\section{Cubic convergence of TE modal eigenvalues}

\subsection{Premises and the modal equation}

A lamellar grating has lines along $y$, period $\Lambda$ along $x$, and, within the patterned layer, a relative permittivity $\varepsilon(x)$ independent of $z$. It is nonmagnetic, and $\varepsilon$ is piecewise constant with finitely many jumps per period. Fields carry the time factor $e^{-i\omega t}$, and $k=\omega/c$. In TE polarization the electric field is $E_y(x,z)\hat{\mathbf y}$. Since $\partial_yE_y=0$, this field is free of divergence, and Maxwell's equations reduce to
\begin{equation}
\partial_x^2E_y+\partial_z^2E_y+k^2\varepsilon(x)E_y=0 .
\end{equation}
Tangential electric and magnetic fields are continuous at each wall. As $i\omega\mu_0H_z=\partial_xE_y$, both $E_y$ and $\partial_xE_y$ are continuous in $x$.

A mode has the form $E_y=u(x)e^{i\gamma z}$ and acquires a fixed Bloch phase over one period. Let
\begin{equation}
K=\frac{2\pi}{\Lambda},\quad \theta=Kx,\quad \kappa=\frac kK,\quad
V(\theta)=\kappa^2(1-\varepsilon),\quad \nu=\kappa^2-\frac{\gamma^2}{K^2}.
\end{equation}
Primes now denote derivatives with respect to $\theta$. Division of the wave equation by $K^2$ gives
\begin{equation}
-u''+Vu=\nu u,\qquad u(\theta+2\pi)=e^{2\pi i\alpha}u(\theta),\qquad |\alpha|\le\tfrac12 .
\label{eq:mode}
\end{equation}
The permittivity may be complex, so $V$ need not be real. It is assumed that $V$ is not identically zero and that the eigenvalue $\nu$ under study is algebraically simple.

Write $a_m=m+\alpha$ and expand
\begin{equation}
u=\sum_m\hat u_me^{ia_m\theta},\qquad
\hat u_m=\frac1{2\pi}\int_0^{2\pi}u\,e^{-ia_m\theta}\,d\theta .
\end{equation}
With $\hat V_k=(2\pi)^{-1}\int_0^{2\pi}Ve^{-ik\theta}d\theta$, equation \eqref{eq:mode} becomes $H\hat u=\nu\hat u$, where
\begin{equation}
H=D+V,\qquad D_{mn}=a_m^2\delta_{mn},\qquad V_{mn}=\hat V_{m-n}.
\end{equation}
The same letter $V$ denotes the function and its multiplication matrix. By Parseval's theorem the operator norm of this matrix on square-summable sequences is $\|V\|=\max|V(\theta)|$.

Let $P$ retain the components with $|m|\le M$, and let $Q=1-P$. The Fourier--Galerkin method replaces $H$ by the matrix $H_M=PHP$ of dimension $2M+1$. The task is to find how its eigenvalue $\nu_M$ approaches $\nu$.

\subsection{The truncated problem has one eigenvalue near $\nu$}

Choose $s=2\|V\|$. Since $\|(D+s)^{-1}\|\le1/s$, the products $V(D+s)^{-1}$ and $(D+s)^{-1}V$ have norm at most $1/2$. The Neumann series then provides the inverse
\begin{equation}
A=(H+s)^{-1}=(D+s)^{-1}\bigl[1+V(D+s)^{-1}\bigr]^{-1}
=\bigl[1+(D+s)^{-1}V\bigr]^{-1}(D+s)^{-1}.
\label{eq:A}
\end{equation}
It follows that $\|A\|\le2/s$. The diagonal entries of $(D+s)^{-1}$ tend to zero, so $A$ is compact.

Extend the truncated problem to all harmonics by $H^{(M)}=D+PVP$, and set $A_M=(H^{(M)}+s)^{-1}$. On the retained harmonics $H^{(M)}$ equals $H_M$; on the others it equals $D$. The Neumann argument also gives $\|A_M\|\le2/s$. For $|m|>M$ one has $|a_m|\ge M+\frac12$, whence
\begin{equation}
\|A_MQ\|\le\frac1{(M+\frac12)^2},\qquad
\|QA\|\le\frac2{(M+\frac12)^2}.
\end{equation}
Since $V-PVP=QV+PVQ$, the resolvent identity yields
\begin{equation}
A_M-A=A_M(QV+PVQ)A,\qquad
\|A_M-A\|\le\frac{6\|V\|}{s(M+\frac12)^2}=\frac3{(M+\frac12)^2}.
\label{eq:res}
\end{equation}

The number $\zeta_0=1/(\nu+s)$ is a simple nonzero eigenvalue of the compact operator $A$, so it is isolated. Let $\Gamma$ be a circle about $\zeta_0$ that has neither zero nor another spectral point of $A$ on or inside it. Define the spectral projections
\begin{equation}
\Pi=\frac1{2\pi i}\oint_\Gamma(\zeta-A)^{-1}d\zeta,\qquad
\Pi_M=\frac1{2\pi i}\oint_\Gamma(\zeta-A_M)^{-1}d\zeta .
\end{equation}
Let $B$ be the maximum of $\|(\zeta-A)^{-1}\|$ on $\Gamma$. Once $B\|A_M-A\|\le\frac12$, another Neumann series bounds $\|(\zeta-A_M)^{-1}\|$ by $2B$. The difference of the two resolvents is
\begin{equation}
(\zeta-A_M)^{-1}-(\zeta-A)^{-1}
=(\zeta-A_M)^{-1}(A_M-A)(\zeta-A)^{-1},
\end{equation}
and integration around $\Gamma$ with \eqref{eq:res} gives
\begin{equation}
\|\Pi_M-\Pi\|=O(M^{-2}).
\label{eq:proj}
\end{equation}
When this norm is below one, the projections have equal rank. Thus $A_M$ has one simple eigenvalue inside $\Gamma$. On the discarded harmonics, $A_M$ has eigenvalues $1/(a_m^2+s)$, which tend to zero and lie outside $\Gamma$ for sufficiently large $M$. The eigenvalue inside therefore belongs to $H_M$ and defines $\nu_M$. As $\Gamma$ may be chosen arbitrarily small, $\nu_M\to\nu$.

\subsection{The left eigenvector}

For complex $V$, $H$ need not be Hermitian, and a row eigenvector is needed. Because $\Pi$ has rank one and its range is spanned by $\hat u$, it can be written $\Pi=\hat u\hat v$, with a row $\hat v$ obeying $\hat v\hat u=1$. The projection commutes with $A$, so $\hat vA=\zeta_0\hat v$ and hence $\hat vH=\nu\hat v$. Define
\begin{equation}
v(\theta)=\sum_m\hat v_me^{-ia_m\theta},\qquad
\hat v\hat u=\frac1{2\pi}\int_0^{2\pi}vu\,d\theta=1 .
\end{equation}
The components of $\hat vH=\nu\hat v$ are the Fourier components of $-v''+Vv=\nu v$, with Bloch phase opposite to that of $u$.

The relations $\hat u=\zeta_0^{-1}A\hat u$ and $\hat v=\zeta_0^{-1}\hat vA$, together with \eqref{eq:A}, show that $a_m^2\hat u_m$ and $a_m^2\hat v_m$ are square-summable. By the Cauchy--Schwarz inequality, $\sum|a_m\hat u_m|$ and $\sum|a_m\hat v_m|$ converge. Therefore $u$, $v$, $u'$ and $v'$ are continuous. Their second derivatives, $(V-\nu)u$ and $(V-\nu)v$, are bounded and piecewise continuous.

\subsection{Jumps of permittivity fix the Fourier tail}

Let $\theta_j$ be the distinct jump positions in one period, and let $[V]_j=V(\theta_j^+)-V(\theta_j^-)$. The Fourier component of \eqref{eq:mode} at order $m$ is
\begin{equation}
(a_m^2-\nu)\hat u_m=-\frac1{2\pi}\int_0^{2\pi}Vu\,e^{-ia_m\theta}d\theta .
\label{eq:component}
\end{equation}
Integrate by parts on each interval of constant $V$. The terms at the ends of the period cancel by Bloch periodicity, leaving
\begin{equation}
\int_0^{2\pi}Vu\,e^{-ia_m\theta}d\theta
=\frac1{ia_m}\left[\sum_j[V]_ju(\theta_j)e^{-ia_m\theta_j}
+\int_0^{2\pi}Vu'e^{-ia_m\theta}d\theta\right].
\end{equation}
On each interval $u'$ has a bounded derivative. A second integration by parts therefore makes the last integral $O(|m|^{-1})$. Since $(a_m^2-\nu)^{-1}=a_m^{-2}+O(m^{-4})$,
\begin{equation}
\hat u_m=\frac{i}{2\pi a_m^3}\sum_j[V]_ju(\theta_j)e^{-ia_m\theta_j}+O(m^{-4}).
\label{eq:utail}
\end{equation}
For $v$ the exponent has the opposite sign, and the same calculation gives
\begin{equation}
\hat v_m=-\frac{i}{2\pi a_m^3}\sum_j[V]_jv(\theta_j)e^{ia_m\theta_j}+O(m^{-4}).
\label{eq:vtail}
\end{equation}
The squared tail norms are bounded by a constant times $\sum_{|m|>M}m^{-6}$. Consequently,
\begin{equation}
\|Q\hat u\|=O(M^{-5/2}),\qquad \|\hat vQ\|=O(M^{-5/2}).
\label{eq:norm}
\end{equation}

\subsection{An identity for the eigenvalue error}

Set $\hat w=\hat v\Pi_M$. From $\hat v\Pi=\hat v$ and \eqref{eq:proj},
\begin{equation}
\|\hat w-\hat v\|=O(M^{-2}),\qquad \hat w\hat u=1+O(M^{-2}).
\end{equation}
For large $M$ this row is nonzero. It is supported on the retained harmonics and satisfies $\hat wH_M=\nu_M\hat w$.

The retained components of the full eigenvalue equation read
\begin{equation}
H_MP\hat u+PVQ\hat u=\nu P\hat u .
\end{equation}
Multiplication from the left by $\hat w$ gives
\begin{equation}
(\nu_M-\nu)\hat w\hat u=-\hat wVQ\hat u .
\label{eq:identity}
\end{equation}
Next, separate $\hat w=\hat vP+(\hat w-\hat v)P$ on the right. The discarded components of $\hat vH=\nu\hat v$ state that $\hat vPVQ=-\hat vQ(H-\nu)Q$. Substitution produces
\begin{equation}
(\nu_M-\nu)\hat w\hat u
=\hat vQDQ\hat u+\hat vQ(V-\nu)Q\hat u
-(\hat w-\hat v)PVQ\hat u .
\label{eq:threeterms}
\end{equation}
By \eqref{eq:norm} the second term is $O(M^{-5})$. The third is at most $\|\hat w-\hat v\|\,\|V\|\,\|Q\hat u\|=O(M^{-9/2})$. Hence
\begin{equation}
(\nu_M-\nu)\hat w\hat u
=\sum_{|m|>M}a_m^2\hat v_m\hat u_m+O(M^{-9/2}).
\label{eq:quad}
\end{equation}
The coefficient tails enter as a product, weighted by the second derivative. The summand therefore scales as $m^2m^{-3}m^{-3}=m^{-4}$.

\subsection{Summation and the cubic law}

From \eqref{eq:utail} and \eqref{eq:vtail},
\begin{equation}
a_m^2\hat v_m\hat u_m
=\frac1{4\pi^2a_m^4}\sum_{j,l}[V]_j[V]_lv(\theta_j)u(\theta_l)
e^{ia_m(\theta_j-\theta_l)}+O(|m|^{-5}).
\label{eq:product}
\end{equation}
The remainder sums to $O(M^{-4})$. For the terms with $j=l$, comparison of the sum with integrals gives
\begin{equation}
\sum_{|m|>M}\frac1{(m+\alpha)^4}=\frac2{3M^3}+O(M^{-4}).
\label{eq:sum}
\end{equation}

For $j\ne l$, put $\phi=\theta_j-\theta_l$, which is not a multiple of $2\pi$. Partial sums of $e^{im\phi}$ over consecutive integers are bounded by $1/|\sin(\phi/2)|$. The factors $(m+\alpha)^{-4}$ decrease as $m$ increases beyond $M$, and also as $m$ decreases below $-M$. Abel summation on each side therefore gives
\begin{equation}
\left|\sum_{|m|>M}\frac{e^{im\phi}}{(m+\alpha)^4}\right|
\le\frac2{(M+\frac12)^4|\sin(\phi/2)|}=O(M^{-4}).
\end{equation}
Thus the products of different jumps do not contribute at order $M^{-3}$.

Combining the diagonal terms with \eqref{eq:quad}, dividing by $\hat w\hat u=1+O(M^{-2})$, and restoring an arbitrary normalization of $u$ and $v$ gives
\begin{equation}
\boxed{\nu_M-\nu=\frac{C}{M^3}+O(M^{-4}),\qquad
C=\frac{\sum_j[V]_j^2u(\theta_j)v(\theta_j)}
{3\pi\int_0^{2\pi}uv\,d\theta}.}
\label{eq:law}
\end{equation}
This proves an error bound of order $M^{-3}$ for each fixed simple eigenvalue. If $C\ne0$, the order is precisely cubic; if $C=0$, the error is $O(M^{-4})$. In terms of the propagation constant,
\begin{equation}
\gamma_M^2-\gamma^2=-K^2(\nu_M-\nu)
=-\frac{K^2C}{M^3}+O(M^{-4}).
\end{equation}

For real $V$, the matrix $H$ is Hermitian and $v$ can be chosen as $u^*$. Then
\begin{equation}
C=\frac{\sum_j[V]_j^2|u(\theta_j)|^2}{3\pi\int_0^{2\pi}|u|^2d\theta}\ge0,
\end{equation}
with equality if and only if the mode vanishes at every jump.

\subsection{Illustration: a model TaBN grating}

Represent a TaBN grating of pitch 128 nm by a lossless model at a vacuum wavelength of 13.5 nm. The lines fill half the period, have an assumed real relative permittivity $\varepsilon_{\rm L}=0.9$, and are separated by vacuum. Take $\alpha=0$. The results belong to this model; its loss has been set to zero so that the matrix is Hermitian.

Center a line at $\theta=0$. Then $V=W$ for $|\theta|<\pi/2$ and $V=0$ in the rest of the period, with
\begin{equation}
W=\left(\frac{\Lambda k}{2\pi}\right)^2(1-\varepsilon_{\rm L})=8.99.
\end{equation}
Let $\nu=r^2$ and $g^2=W-r^2$. An even mode, normalized to one at the walls, is
\begin{equation}
u(\theta)=
\begin{cases}
\cosh(g\theta)/\cosh(\pi g/2), & |\theta|\le\pi/2,\\
\cos[r(\pi-|\theta|)]/\cos(\pi r/2), & \pi/2\le|\theta|\le\pi.
\end{cases}
\end{equation}
Continuity of its derivative at $\theta=\pi/2$ requires
\begin{equation}
r\tan(\pi r/2)=g\tanh(\pi g/2).
\label{eq:dispersion}
\end{equation}
For $0<r<1$ the left side increases from zero without bound, while the right side decreases and stays positive because $W>1$. There is one root, $r=0.82295$, and $\nu=0.67725$. Its mode is positive throughout the period. For real $V$ and $\alpha=0$, the lowest eigenvalue is simple and has a positive eigenfunction by the Sturm oscillation theorem for Hill's equation. Two positive functions cannot be orthogonal, so the root found is that lowest eigenvalue.

Both walls have $[V]_j^2=W^2$ and $u(\theta_j)=1$. Direct integration gives
\begin{equation}
N=\int_{-\pi}^{\pi}u^2d\theta
=\frac{\frac\pi2+\frac{\sinh(\pi g)}{2g}}{\cosh^2(\pi g/2)}
+\frac{\frac\pi2+\frac{\sin(\pi r)}{2r}}{\cos^2(\pi r/2)},
\end{equation}
and \eqref{eq:law} becomes
\begin{equation}
C=\frac{2W^2}{3\pi N}=0.674.
\end{equation}

For the truncated problem, reflection $m\to-m$ commutes with $H_M$. The even mode can thus be computed in the basis $1/\sqrt{2\pi}$, $\cos(m\theta)/\sqrt\pi$ with $1\le m\le M$. Its matrix is
\begin{equation}
H^{\rm even}_{mn}=m^2\delta_{mn}+c_mc_n(\hat V_{m-n}+\hat V_{m+n}),
\qquad 0\le m,n\le M,
\end{equation}
where $c_0=1/\sqrt2$, $c_m=1$ for $m>0$, $\hat V_0=W/2$, and $\hat V_k=W\sin(\pi k/2)/(\pi k)$ for $k\ne0$. The lowest eigenvalues of this matrix give:

\begin{center}
\begin{tabular}{rcc}
$M$ & $10^6(\nu_M-\nu)$ & $M^3(\nu_M-\nu)$\\
\hline
$10$ & $636$ & $0.636$\\
$20$ & $83.2$ & $0.666$\\
$40$ & $10.5$ & $0.672$\\
$80$ & $1.32$ & $0.674$
\end{tabular}
\end{center}

Doubling $M$ from 40 to 80 divides the error by 7.98, compared with $2^3=8$ for the leading law. At $M=80$ the scaled error agrees with the independently calculated $C$ to within one percent. For an assumed layer thickness of 60 nm, the error in the modal phase $\gamma$ times thickness changes from $-99.2$ microradians at $M=10$ to $-0.205$ microradians at $M=80$.

The truncation order $M$ is varied in the plot of the eigenvalue error $\nu_M-\nu$, with the pitch fixed at 128 nm, the wavelength at 13.5 nm, $\varepsilon_{\rm L}=0.9$ and $\alpha=0$. On logarithmic axes the errors of the truncated matrix follow the straight line $C/M^3$, whose coefficient is calculated from the exact mode and not fitted to the points.

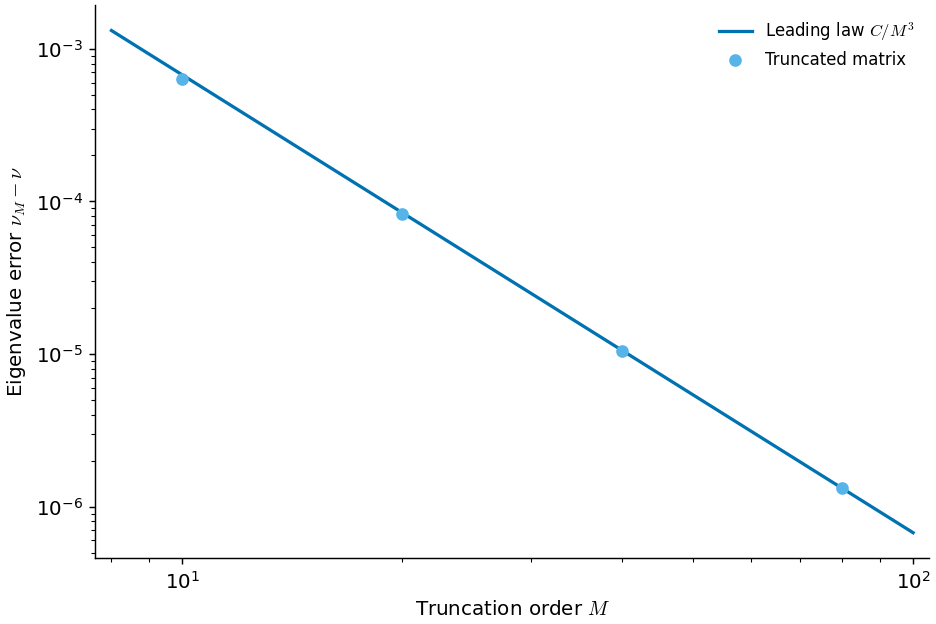

